## The Butler–Volmer equation from transition-state theory

Consider the one-electron reaction

$$\mathrm{O}+\mathrm{e^-}\rightleftharpoons\mathrm{R}$$

at a metal electrode, with O and R dissolved, and let it be the sole electrode reaction. The following conventions hold throughout.

- Current density $j$ is positive when the net reaction is the oxidation of R (anodic current).
- $E$ is the electrode potential against a fixed reference electrode, corrected for ohmic drops.
- $c_O(0)$ and $c_R(0)$ are concentrations at the electrode surface, outside the thin layer in which electrons are transferred. $c_O^*$ and $c_R^*$ are those in the bulk.
- The formal potential $E^{0\prime}$ is the equilibrium potential of a solution with $c_O^*=c_R^*$.
- $u=E-E^{0\prime}$ and $f=F/RT$. Barriers $\Delta G$ are molar free energies.

### Problem 1. The rate at which a barrier is crossed

A reactant in the transfer layer moves along a reaction coordinate $q$ with effective mass $\mu$ and velocity $v$. Its free energy per particle is $\tfrac12\mu\omega^2q^2$ in the region that holds the thermal population, and it reaches $g^\ddagger$ at the transition state $q^\ddagger$. The motion is classical and the reactant stays in thermal equilibrium up to $q^\ddagger$. The layer holds $\delta\,c(0)$ moles of reactant per unit area, where $\delta$ is an effective thickness. A fraction $\kappa$ of the forward crossings leads to product. Find the rate constant $k$, defined by rate per area $=k\,c(0)$.

**Solution.** The equilibrium probability density at $(q^\ddagger,v)$ is the Boltzmann factor divided by its integral over the populated well. The well is harmonic there, so its integral may be replaced by that of the full harmonic form. The forward crossing frequency of one particle is the density at $q^\ddagger$ times $v$, integrated over positive velocities:

$$
\nu_\rightarrow=\frac{e^{-g^\ddagger/k_BT}\displaystyle\int_0^\infty v\,e^{-\mu v^2/2k_BT}\,dv}{\displaystyle\int_{-\infty}^{\infty}e^{-\mu v^2/2k_BT}\,dv\int_{-\infty}^{\infty}e^{-\mu\omega^2q^2/2k_BT}\,dq}.
$$

The numerator integral is $k_BT/\mu$. The two Gaussian integrals are $\sqrt{2\pi k_BT/\mu}$ and $\sqrt{2\pi k_BT/\mu\omega^2}$, with product $2\pi k_BT/\mu\omega$. Hence

$$\nu_\rightarrow=\frac{\omega}{2\pi}\,e^{-g^\ddagger/k_BT}=\nu\,e^{-g^\ddagger/k_BT},\qquad \nu=\frac{\omega}{2\pi}.$$

The effective mass has cancelled at fixed $\omega$. Multiplication by $\kappa$ and by the amount $\delta\,c(0)$ gives the rate per area. With the molar barrier $\Delta G^\ddagger=N_Ag^\ddagger$ and $R=N_Ak_B$,

$$k=\kappa Z\,e^{-\Delta G^\ddagger/RT},\qquad Z=\delta\nu .$$

The factor $Z$ is a length times a frequency, so $k$ has the dimension of a velocity, as a heterogeneous first-order rate constant must.

### Problem 2. How the potential moves the barriers

Let O and R have the same $\delta$, $\nu$ and $\kappa$, none of which depends on $E$. The free-energy curve of the state "O plus an electron at the Fermi level of the metal" crosses that of R at the transition state. Near the crossing, the first curve rises with slope $s_O>0$ and the second falls with slope $-s_R<0$; both flanks are straight over the range that the crossing sweeps. A change of $E$ falls entirely between the metal and the transfer layer. Show that the barriers are equal at $E^{0\prime}$, and find them at any other potential in this range.

**Solution.** *Equality at the formal potential.* At equilibrium the surface concentrations equal those in the bulk, and the cathodic and anodic rates balance:

$$k_c c_O^*=k_a c_R^* .$$

At $E=E^{0\prime}$ the two concentrations are equal by definition, so $k_c=k_a$. Both rate constants have the prefactor $\kappa Z$, so both barriers have one common value $\Delta G_0^\ddagger$. Both minima then lie at the same height, which is taken as zero.

*Shift of the curves.* A mole of electrons has charge $-F$. Raising the metal's potential by $u$ therefore changes its energy by $-Fu$. The whole curve of O plus electron moves down by $Fu$, while the curve of R stays in place.

Let $x$ be the displacement along the reaction coordinate from the crossing point at $E^{0\prime}$. The flanks are

$$G_O(x)=\Delta G_0^\ddagger+s_Ox-Fu,\qquad G_R(x)=\Delta G_0^\ddagger-s_Rx .$$

They meet at

$$x^\ddagger=\frac{Fu}{s_O+s_R}.$$

The anodic barrier is the height of the crossing above the minimum of R, which is at zero. The cathodic barrier is its height above the minimum of O plus electron, which is at $-Fu$. With

$$\alpha=\frac{s_O}{s_O+s_R},\qquad 1-\alpha=\frac{s_R}{s_O+s_R},$$

these heights are

$$
\Delta G_a^\ddagger=\Delta G_0^\ddagger-(1-\alpha)Fu,\qquad
\Delta G_c^\ddagger=\Delta G_0^\ddagger+\alpha Fu .
$$

Both slopes are positive, so $0<\alpha<1$. A positive shift lowers the barrier to oxidation and raises the barrier to reduction. The difference $\Delta G_c^\ddagger-\Delta G_a^\ddagger=Fu$ does not contain $\alpha$: the slopes decide how the electrical work is divided between the barriers, and the work itself fixes the sum of the two changes in magnitude.

### Problem 3. The current–potential equation

Combine the first two results into rate constants and into an equation for $j$. Then show how $\alpha$ can be read from either rate constant.

**Solution.** Insert each barrier into $k=\kappa Z\exp(-\Delta G^\ddagger/RT)$ and separate the part that does not depend on potential:

$$
k_a=k^0e^{(1-\alpha)fu},\qquad k_c=k^0e^{-\alpha fu},\qquad
k^0=\kappa Z\,e^{-\Delta G_0^\ddagger/RT}.
$$

The standard rate constant $k^0$ is the common value of $k_a$ and $k_c$ at $E^{0\prime}$. Per unit area and time, $k_ac_R(0)$ moles of R are oxidised and $k_cc_O(0)$ moles of O are reduced. Each mole transfers the charge $F$, and oxidation counts as positive. Therefore

$$
\boxed{\,j=Fk^0\left[c_R(0)\,e^{(1-\alpha)f(E-E^{0\prime})}-c_O(0)\,e^{-\alpha f(E-E^{0\prime})}\right]\,}
$$

This is the Butler–Volmer equation. It holds under the premises of Problems 1 and 2, and the concentrations in it are those at the surface.

Taking logarithms of the rate constants and differentiating at constant temperature gives

$$
\alpha=-\frac1f\frac{d\ln k_c}{dE},\qquad 1-\alpha=\frac1f\frac{d\ln k_a}{dE}.
$$

The ratio $k_a/k_c=e^{fu}$ contains neither $\alpha$ nor $k^0$. Equilibrium is thus independent of the barrier's height and of the way in which its shift is divided.

### Problem 4. Equilibrium and the exchange current

Find the equilibrium potential $E_{eq}$ for bulk concentrations $c_O^*$ and $c_R^*$. Define the exchange current density $j_0$ as the magnitude of either partial current density at equilibrium, and rewrite the equation with the overpotential $\eta=E-E_{eq}$.

**Solution.** Set $j=0$ with surface concentrations equal to bulk concentrations. Division by $c_R^*e^{-\alpha fu}$ leaves $e^{fu_{eq}}=c_O^*/c_R^*$, so

$$E_{eq}=E^{0\prime}+\frac{RT}{F}\ln\frac{c_O^*}{c_R^*}.$$

This is the Nernst equation written with concentrations and the formal potential. The cathodic partial current density at this potential is

$$
j_0=Fk^0c_O^*\left(\frac{c_O^*}{c_R^*}\right)^{-\alpha}
=Fk^0(c_O^*)^{1-\alpha}(c_R^*)^{\alpha}.
$$

Now put $u=u_{eq}+\eta$ into the boxed equation. The anodic term acquires the factor $(c_O^*/c_R^*)^{1-\alpha}$ and the cathodic term the factor $(c_O^*/c_R^*)^{-\alpha}$. Expressing both through $j_0$ gives

$$
j=j_0\left[\frac{c_R(0)}{c_R^*}e^{(1-\alpha)f\eta}-\frac{c_O(0)}{c_O^*}e^{-\alpha f\eta}\right].
$$

The constant $k^0$ belongs to the potential $E^{0\prime}$, whereas $j_0$ belongs to $E_{eq}$ and depends on the composition of the solution.

### Problem 5. Small and large overpotentials

Keep the surface concentrations at their bulk values. Expand $j$ to second order in $\eta$, find the ratio of the cathodic to the anodic partial current, and find the potential change that multiplies the anodic partial current by ten.

**Solution.** With both concentration ratios equal to one, the expansion of the exponentials gives

$$
\frac{j}{j_0}=f\eta+\frac{(1-\alpha)^2-\alpha^2}{2}(f\eta)^2+\dots
=f\eta+\frac{1-2\alpha}{2}(f\eta)^2+\dots
$$

The slope at equilibrium defines the charge-transfer resistance for unit area,

$$\rho_{ct}=\left(\frac{d\eta}{dj}\right)_{\eta=0}=\frac{RT}{Fj_0}.$$

It depends on $\alpha$ through $j_0$. The second-order term vanishes for $\alpha=1/2$; for $\alpha<1/2$ it is positive, so a small anodic overpotential drives a larger current than a cathodic one of the same magnitude.

The ratio of the cathodic to the anodic partial current is $e^{-f\eta}$. It falls to a chosen value $r$ at

$$\eta_r=\frac{RT}{F}\ln\frac1r .$$

The anodic partial current varies as $e^{(1-\alpha)f\eta}$. Its tenfold increase requires

$$b_a=\frac{RT\ln10}{(1-\alpha)F},$$

which is the anodic Tafel slope per decade.

### Problem 6. Surface concentrations under steady diffusion

Let a stagnant solution layer of thickness $L$ separate the electrode from a well-mixed bulk. The layer is thin compared with the electrode's width, and transport through it is one-dimensional steady diffusion with constant diffusion coefficients $D_O$ and $D_R$. A supporting electrolyte carries the ionic current, so migration of O and R is left out. Eliminate the surface concentrations from the Butler–Volmer equation and find the resistance at equilibrium.

**Solution.** In the steady state the concentration profiles are linear. Define $m_O=D_O/L$ and $m_R=D_R/L$. An anodic current consumes R and produces O, so the fluxes satisfy

$$
\frac jF=m_R[c_R^*-c_R(0)]=m_O[c_O(0)-c_O^*].
$$

The surface concentrations are

$$
c_R(0)=c_R^*-\frac{j}{Fm_R},\qquad c_O(0)=c_O^*+\frac{j}{Fm_O}.
$$

Insert them into $j=F[k_ac_R(0)-k_cc_O(0)]$ and collect the terms in $j$:

$$
j=\frac{F(k_ac_R^*-k_cc_O^*)}{1+k_a/m_R+k_c/m_O}.
$$

As $k_a$ grows without bound and $k_c$ tends to zero, $j$ tends to the anodic limit $Fm_Rc_R^*$. In the opposite case it tends to $-Fm_Oc_O^*$. At these limits the consumed species has zero concentration at the surface.

At equilibrium the numerator is zero, so the derivative of the denominator does not contribute to $dj/dE$. The numerator's derivative is $f[(1-\alpha)j_0+\alpha j_0]=fj_0$. The denominator follows from $k_a=j_0/Fc_R^*$ and $k_c=j_0/Fc_O^*$. Inverting the slope gives

$$
\rho=\frac{RT}{F}\left[\frac1{j_0}+\frac1{Fm_Rc_R^*}+\frac1{Fm_Oc_O^*}\right].
$$

Charge transfer and the transport of the two species act as three resistances in series.

### Problem 7. Fe³⁺/Fe²⁺ on a platinum film in sulfuric acid

A platinum contact film on an oxidised silicon wafer serves as the electrode in sulfuric acid that contains dissolved iron(III) and iron(II). Treat these as the single species O and R, let sulfuric acid be the supporting electrolyte, and take the film as an equipotential surface. The conditions are $T=$ 298.15 K, $c_O^*=$ 10 mol m⁻³, $c_R^*=$ 5 mol m⁻³ and an exposed area of 1 mm².

The model's assumed parameters are:

| Parameter | Assumed value |
|---|---:|
| $\kappa$ | 0.5 |
| $\delta$ | 0.3 nm |
| $\nu$ | 10¹² s⁻¹ |
| $\Delta G_0^\ddagger$ | 42 kJ mol⁻¹ |
| $\alpha$ | 0.45 |
| $D_O$ | 5 × 10⁻¹⁰ m² s⁻¹ |
| $D_R$ | 6 × 10⁻¹⁰ m² s⁻¹ |
| $L$ | 20 μm |

Find $k^0$, the equilibrium potential, the exchange current density and the resistance at equilibrium. Then find the steady current density at $E-E^{0\prime}=$ 100 mV and −100 mV.

**Solution.** *Rate constant.* The prefactor is $Z=\delta\nu=$ 300 m s⁻¹. With the assumed barrier and $\kappa$,

$k^0=\kappa Z\exp(-\Delta G_0^\ddagger/RT)=$ 6.58 × 10⁻⁶ m s⁻¹.

Raising the barrier by $RT\ln10=$ 5.71 kJ mol⁻¹ would divide this value by ten.

*Equilibrium.* The thermal voltage is $RT/F=$ 25.7 mV. The Nernst equation gives $E_{eq}-E^{0\prime}=$ 17.8 mV, which is positive because the solution holds more iron(III) than iron(II). The exchange current density is $j_0=$ 4.65 A m⁻², or 4.65 μA for the exposed film.

*Resistance.* The three terms of $\rho$, each divided by the area, are:

| Contribution | Resistance / Ω |
|---|---:|
| Charge transfer | 5530 |
| Transport of iron(II) | 1780 |
| Transport of iron(III) | 1070 |
| Sum | 8370 |

In this model, charge transfer contributes more than the two transport terms together.

*Current away from equilibrium.* First calculate $k_a$ and $k_c$, then $j$ from the closed expression of Problem 6, and last the surface concentrations:

| Quantity | $E-E^{0\prime}=$ 100 mV | $E-E^{0\prime}=$ −100 mV |
|---|---:|---:|
| $k_a$ / m s⁻¹ | 5.59 × 10⁻⁵ | 7.73 × 10⁻⁷ |
| $k_c$ / m s⁻¹ | 1.14 × 10⁻⁶ | 3.79 × 10⁻⁵ |
| $c_R(0)$ / mol m⁻³ | 1.93 | 9.92 |
| $c_O(0)$ / mol m⁻³ | 13.7 | 4.10 |
| $j$ / A m⁻² | 8.89 | −14.2 |

The first column describes net oxidation of iron(II), the second net reduction of iron(III). Putting the surface concentrations back into the boxed equation returns the listed $j$.

If the bulk concentrations were used at the surface, the first column would give 25.9 A m⁻² instead. Depletion of iron(II) and accumulation of iron(III) both reduce the net anodic current. They also raise the ratio of the cathodic to the anodic partial current from $e^{-f\eta}=$ 0.0408 to $k_cc_O(0)/k_ac_R(0)=$ 0.145.

*Tafel region.* With surface concentrations held at their bulk values, the anodic Tafel slope would be $b_a=$ 108 mV per decade. The cathodic partial current would fall to a fraction $r=$ 0.01 of the anodic one at $\eta_r=$ 118 mV. Under the diffusion conditions of this problem the current density cannot follow that slope without bound, since its anodic limit is $Fm_Rc_R^*=$ 14.5 A m⁻².

The Tafel region of Problem 7 is plotted here as anodic current density against overpotential, at $T=$ 298.15 K with $c_O^*=$ 10 mol m⁻³, $c_R^*=$ 5 mol m⁻³, $L=$ 20 μm and the other parameters as in the table of assumed values. With surface concentrations held at their bulk values, the net current density merges with the straight line of the anodic partial current as $\eta$ grows. With steady diffusion it stays below that line and levels off at the anodic limit.

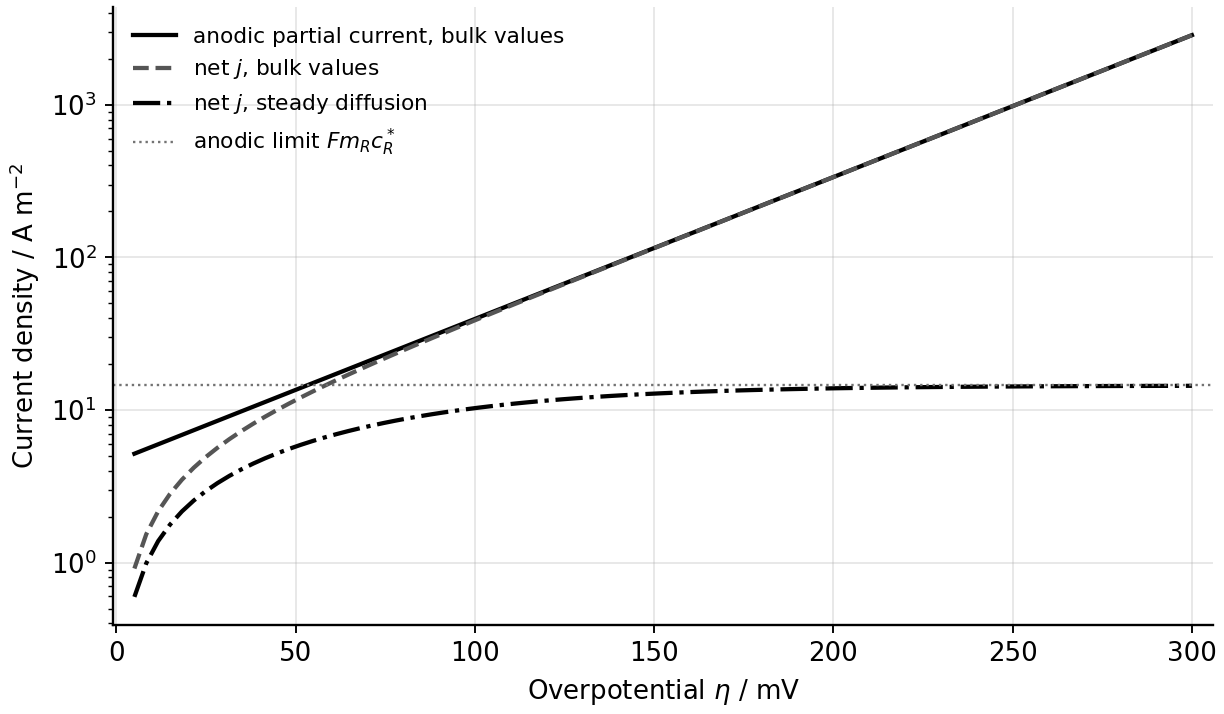

